\section{Charge, temperature and emissivity of a tin corona from three readings}

A flat tin target is driven by a laser pulse of constant power at wavelength $\lambda_L=$ 10.6 $\mu$m. Three quantities are reported, each divided by the spot area $A$ and the pulse duration $\tau$. Their values are made for this exercise and rounded as data are.

\begin{center}
\begin{tabular}{lll}
Reading & Value & Independent error \\
\hline
Radiated energy flux $\Phi_r$ & 2.5 J\,cm$^{-2}$\,ns$^{-1}$ & 6\% \\
Flow energy flux $\Phi_f$ & 0.34 J\,cm$^{-2}$\,ns$^{-1}$ & 4\% \\
Ablated mass flux $\mu$ & 0.32 kg\,cm$^{-2}$\,s$^{-1}$ & 5\%
\end{tabular}
\end{center}

The flow reading counts the thermal plus kinetic energy in the outflow at the end of the pulse. Errors given in per cent are relative standard deviations, and those after a $\pm$ sign are absolute standard deviations. The product $A\tau$ has an error of 5\%, which moves all three readings by a common factor. The task is to find the mean ion charge $Z$, the temperature $T$ and the emissivity $\varepsilon$ of the corona, with their errors.

\section{Model of the corona}

The premises are:
\begin{itemize}
\item The flow is planar, and the corona has one temperature $T$ for ions and electrons and one charge $Z$.
\item The plasma is an ideal gas with thermal energy $3p/(2\rho)$ per unit mass. Ionisation energy is left out.
\item The critical surface is at rest at $x=0$, and matter crosses it at the isothermal sound speed $c_s$.
\item The cold dense tin brings in mass but no energy, and the layer between it and the critical surface is steady.
\item The net radiative loss is $\varepsilon\sigma_{SB}T^4$ per unit area. This defines $\varepsilon$ as a ratio to the blackbody flux.
\end{itemize}

Let $\rho_c$ be the mass density at the critical surface. For $x>0$ the isothermal equations of continuity and momentum are solved by
\begin{equation}
\rho=\rho_c\,e^{-x/(c_s t)},\qquad v=c_s+\frac{x}{t}.
\label{eq:profile}
\end{equation}
The mass per unit area in this profile is $\rho_c c_s t$, so the mass flux is
\begin{equation}
\mu=\rho_c c_s .
\label{eq:mass}
\end{equation}

The thermal energy per unit mass is $3c_s^2/2$, because $p=\rho c_s^2$. With $s=x/(c_s t)$, the energy per unit area is
\begin{equation}
\int_0^\infty \rho\left(\frac{3c_s^2}{2}+\frac{v^2}{2}\right)dx
=\rho_c c_s^3 t\left[\frac32+\frac12\int_0^\infty e^{-s}(1+s)^2\,ds\right]
=4\rho_c c_s^3 t ,
\end{equation}
since the last integral equals 5. The energy grows linearly in time, and the flow flux is
\begin{equation}
\Phi_f=4\rho_c c_s^3 .
\label{eq:flow}
\end{equation}

The factor 4 can be checked at the critical surface. Enthalpy and kinetic energy cross it at the rate $\rho_c c_s(5c_s^2/2+c_s^2/2)=3\rho_c c_s^3$. The expanding gas also needs heat to stay isothermal, at the rate $\int_0^\infty p\,(\partial v/\partial x)\,dx=\rho_c c_s^3$. The sum is again $4\rho_c c_s^3$.

The critical electron density is the one at which the plasma frequency equals the laser frequency. In SI units, with $m_i$ the ion mass and the electrons' share of the mass density left out,
\begin{equation}
n_c=\frac{4\pi^2\epsilon_0 m_e c^2}{e^2\lambda_L^2},\qquad
\rho_c=\frac{m_i n_c}{Z},\qquad
c_s^2=\frac{(Z+1)k_BT}{m_i}.
\label{eq:micro}
\end{equation}
The factor $Z+1$ counts one ion and its $Z$ electrons in the pressure.

\section{Inversion}

\subsection{Why two energy fluxes are not enough}

Combining (\ref{eq:flow}) and (\ref{eq:micro}) gives
\begin{equation}
T=\frac{m_i}{k_B(Z+1)}\left(\frac{Z\Phi_f}{4m_i n_c}\right)^{2/3}.
\end{equation}
For any chosen $Z$ this yields a temperature, and $\Phi_r$ then yields an emissivity. The two energy fluxes therefore leave a one-parameter family of solutions. The mass flux selects one member.

\subsection{Solution step by step}

Dividing (\ref{eq:flow}) by (\ref{eq:mass}) removes the density:
\begin{equation}
c_s=\sqrt{\frac{\Phi_f}{4\mu}} .
\label{eq:cs}
\end{equation}
The remaining quantities follow in order:
\begin{equation}
\rho_c=\frac{\mu}{c_s},\qquad
Z=\frac{m_i n_c}{\rho_c},\qquad
T=\frac{m_i c_s^2}{k_B(Z+1)},\qquad
\varepsilon=\frac{\Phi_r}{\sigma_{SB}T^4}.
\label{eq:invert}
\end{equation}
Each step has one positive solution, so the three readings fix the three parameters.

The readings give $c_s=$ 16.3 km/s and $\rho_c=$ 0.196 kg\,m$^{-3}$. At the drive wavelength $n_c=$ 0.00992 nm$^{-3}$. With an ion mass of 118.71 amu, the parameters are
\begin{itemize}
\item $Z=$ 10.0,
\item $k_BT=$ 29.8 eV,
\item $\varepsilon=$ 0.0308.
\end{itemize}
These are parameters of the model above, inferred from readings made for the exercise.

\section{How errors in the data carry through}

\subsection{Logarithmic sensitivities}

Write $\delta_r$, $\delta_f$ and $\delta_m$ for small relative changes of $\Phi_r$, $\Phi_f$ and $\mu$. From (\ref{eq:cs}), $\delta\ln c_s=(\delta_f-\delta_m)/2$. Since $Z\propto 1/\rho_c=c_s/\mu$,
\begin{equation}
\delta\ln Z=\frac{\delta_f-3\delta_m}{2}.
\label{eq:dZ}
\end{equation}
Let $q=Z/(Z+1)$. Then $\delta\ln(Z+1)=q\,\delta\ln Z$, and the last two relations in (\ref{eq:invert}) give
\begin{equation}
\delta\ln T=\left(1-\frac q2\right)\delta_f+\left(\frac{3q}{2}-1\right)\delta_m ,
\label{eq:dT}
\end{equation}
\begin{equation}
\delta\ln\varepsilon=\delta_r-(4-2q)\,\delta_f+(4-6q)\,\delta_m .
\label{eq:de}
\end{equation}

A common relative change $\delta_a$ of all three readings is found by setting $\delta_r=\delta_f=\delta_m=\delta_a$:
\begin{equation}
\delta\ln Z=-\delta_a,\qquad
\delta\ln T=q\,\delta_a,\qquad
\delta\ln\varepsilon=(1-4q)\,\delta_a .
\label{eq:common}
\end{equation}
The sound speed does not change, because it depends on a ratio of readings.

\subsection{Standard deviations}

Let $s_r$, $s_f$ and $s_m$ be the independent errors in the table and $s_a$ the error of the common factor. With the four errors uncorrelated, their contributions add in squares:
\begin{equation}
s_Z^2=\frac{s_f^2}{4}+\frac{9s_m^2}{4}+s_a^2 ,
\end{equation}
\begin{equation}
s_T^2=\left(1-\frac q2\right)^2s_f^2+\left(\frac{3q}{2}-1\right)^2s_m^2+q^2s_a^2 ,
\end{equation}
\begin{equation}
s_\varepsilon^2=s_r^2+(4-2q)^2s_f^2+(4-6q)^2s_m^2+(1-4q)^2s_a^2 .
\end{equation}

\begin{center}
\begin{tabular}{lll}
Parameter & Value and error & Relative error \\
\hline
$Z$ & 10.0 $\pm$ 0.9 & 9.2\% \\
$k_BT$ & 29.8 $\pm$ 1.6 eV & 5.4\% \\
$\varepsilon$ & 0.0308 $\pm$ 0.0057 & 18.4\%
\end{tabular}
\end{center}

The emissivity has the largest relative error of the three. Its four contributions are 6\% from the radiated flux, 8.7\% from the flow flux, 7.3\% from the mass flux and 13.2\% from the common factor. The common factor contributes most, so a better value of $A\tau$ is the first improvement to make for $\varepsilon$.

\subsection{Check of the linear step}

Equations (\ref{eq:dZ}) to (\ref{eq:common}) are first-order results. To test them, raise all three readings by 5\% and repeat the inversion in full. The emissivity falls by 12.0\%, while (\ref{eq:common}) predicts a fall of 13.2\%. The difference comes from the higher orders in $\delta_a$.

\section{Radiative fraction and drive wavelength}

\subsection{The fraction at the present wavelength}

By the energy balance, the absorbed flux is $\Phi_r+\Phi_f$. The radiative fraction of the absorbed energy is
\begin{equation}
f=\frac{1}{1+R},\qquad
R=\frac{\Phi_f}{\Phi_r}=\frac{4\rho_c c_s^3}{\varepsilon\sigma_{SB}T^4}.
\label{eq:f}
\end{equation}
Since $df/d\ln R=-R/(1+R)^2=-f(1-f)$, its absolute error is
\begin{equation}
s(f)=f(1-f)\sqrt{s_r^2+s_f^2}.
\label{eq:sf}
\end{equation}
The common factor cancels in $R$. The readings give $R=$ 0.136 and $f=$ 0.880 $\pm$ 0.008.

\subsection{Use the ratio, not the separate parameters}

Inserting (\ref{eq:micro}) into (\ref{eq:f}) shows how $R$ depends on the parameters:
\begin{equation}
R\propto\frac{(Z+1)^{3/2}}{\lambda_L^2\,Z\,\varepsilon\,T^{5/2}} .
\label{eq:scaling}
\end{equation}
It is tempting to compute the error of $R$ from the errors of $Z$, $T$ and $\varepsilon$ as if these were independent. That gives
\begin{equation}
s_R^{\rm indep}=\sqrt{\left(\frac{3q}{2}-1\right)^2s_Z^2+s_\varepsilon^2+\frac{25}{4}s_T^2},
\end{equation}
which is 23.0\%. The direct result $\sqrt{s_r^2+s_f^2}$ is 7.2\%. The inferred parameters share the same data errors, and treating them as independent discards the cancellations between them.

\subsection{Prediction for another wavelength}

At fixed $T$, $Z$ and $\varepsilon$, (\ref{eq:scaling}) leaves $R\propto\lambda_L^{-2}$. A drive at wavelength $\lambda'$ then has
\begin{equation}
f'=\frac{1}{1+R\,(\lambda_L/\lambda')^2}.
\end{equation}
For $\lambda'=$ 2 $\mu$m this gives $f'=$ 0.207 $\pm$ 0.012, where the error follows from (\ref{eq:sf}) with $f'$ in place of $f$. The prediction needs the measured ratio $R$ but none of the three parameters separately.

The comparison is made at equal temperature, not at equal absorbed flux. The radiated flux stays the same, while the flow flux grows by $(\lambda_L/\lambda')^2$. The absorbed flux must therefore rise from 2.84 to 12.1 J\,cm$^{-2}$\,ns$^{-1}$.

Flow and radiation take equal shares when $R(\lambda_L/\lambda')^2=1$, which means
\begin{equation}
\lambda_{1/2}=\lambda_L\sqrt R .
\end{equation}
Here $\lambda_{1/2}=$ 3.91 $\mu$m. Its relative error is half that of $R$, or 3.6\%.

Radiation and flow are compared in the figure by their shares of the absorbed energy, $f'$ and $1-f'$, as the drive wavelength varies at fixed $k_BT=$ 29.8 eV, $Z=$ 10.0 and $\varepsilon=$ 0.0308. The flow takes the larger share at wavelengths below $\lambda_{1/2}$, and radiation takes the larger share above it.

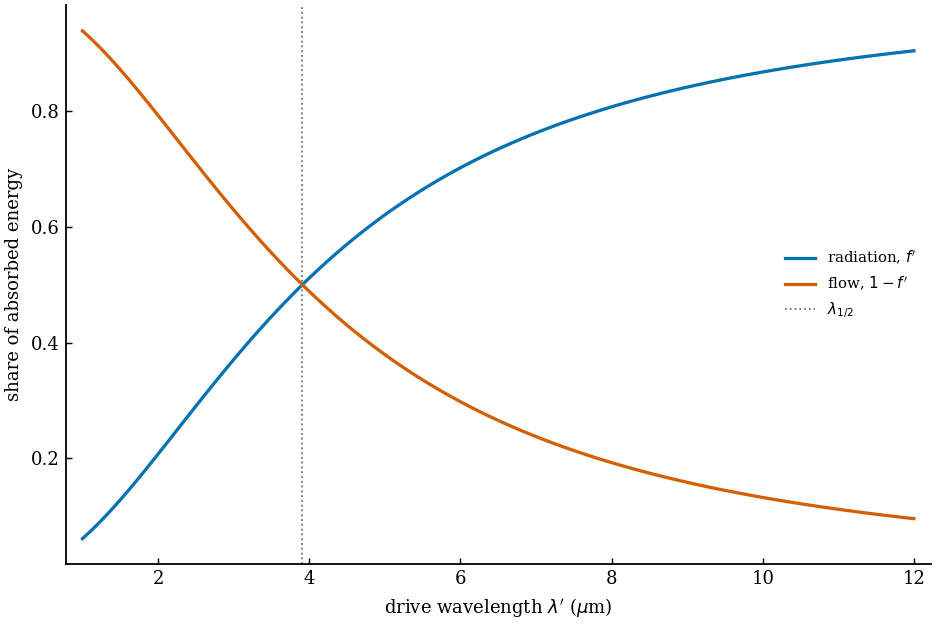

\section{Why the flow flux is measured directly}

Energy balance offers a second route to the flow flux: measure the absorbed flux $I$ and subtract, $\Phi_f=I-\Phi_r$. Let $\delta_I$ be the relative change of $I$. With $\Phi_r=fI$ and $\Phi_f=(1-f)I$,
\begin{equation}
\delta_f=\frac{\delta_I-f\,\delta_r}{1-f}.
\end{equation}
The denominator amplifies both errors when the radiative fraction is close to one. Take an independent error of 3\% in $I$, a value set for this comparison. The subtracted flow flux then has an error of 51\%, against 4\% for the direct reading. By (\ref{eq:de}) the flow error enters $\varepsilon$ with a weight of magnitude $4-2q$, which lies between 2 and 4 for any positive $Z$. For these readings, the direct measurement of the flow is the better basis for the inversion.